**Claim:** Heavier channel doping pulls the source and drain junctions back from under the gate, so the formula $L_{met} = L_g - 2\times\text{overlap}$ stays reliable down to shorter metallurgical channels.

Here $L_g$ is the gate length, $L_{met}$ the junction-to-junction distance at the surface, and $C_B$ the channel doping. The overlap is that of a single, isolated junction. The profiles are modelled as implanted and diffused, with parameters close to those of a silicon source-drain extension.

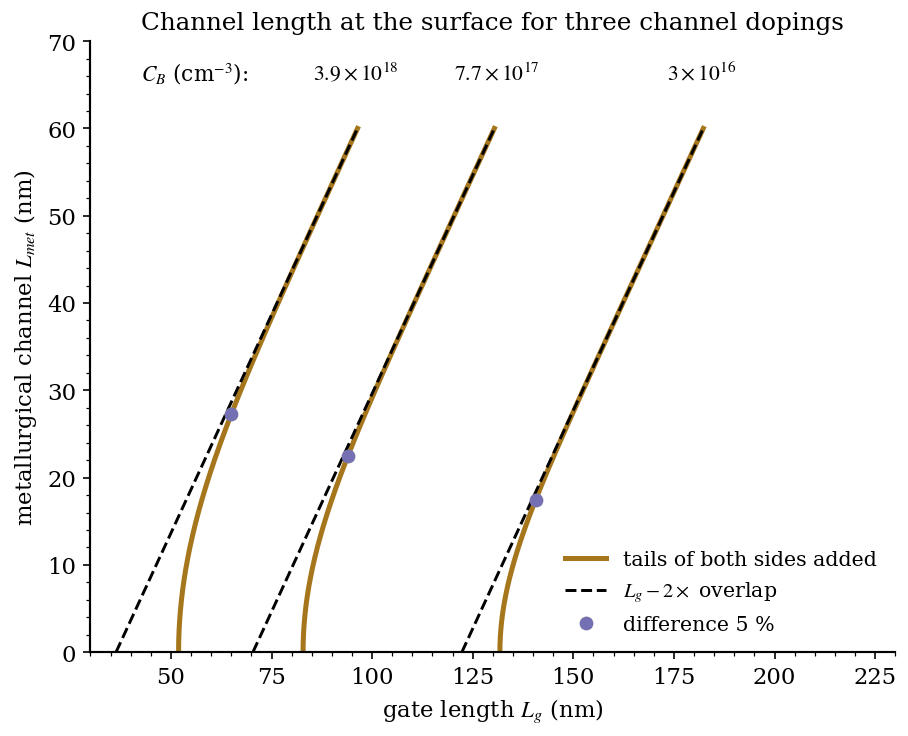

The markers show where the formula overestimates $L_{met}$ by 5 %. Along the gate-length axis the claim holds: the most heavily doped channel reaches its marker at the shortest gate. Now compare the markers' heights. They descend from left to right, so in terms of the channel itself the order is reversed, and the lightest doping keeps the formula valid to the smallest $L_{met}$.

The cause is the local steepness of the lateral tail. At $C_B = 3.9\times10^{18}$ cm⁻³ the isolated junction sits where the dopant falls by a decade in 27.4 nm; at $3\times10^{16}$ cm⁻³ it sits farther out, where a decade takes only 16.1 nm. The opposite tail therefore dies away faster across the lightly doped channel.

The feet of the curves test this. When the channel just closes, each side supplies $C_B/2$ at the midpoint, not $C_B$. That factor of two is 0.301 decade per side, so dashed and solid feet should lie $2\times0.301\times27.4 \approx 16.5$ nm apart for the heaviest doping and $2\times0.301\times16.1 \approx 9.7$ nm for the lightest. Measured on the axis, the left gap is about 1 nm smaller than estimated, because the tail keeps steepening beyond the junction.

**Working range:** for all three dopings, a formula result between 29 and 60 nm is within 5 % of the summed-tail value. Below 29 nm, the marker for the doping in question sets the limit.

Time and hardware: the run behind this took 0.02 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
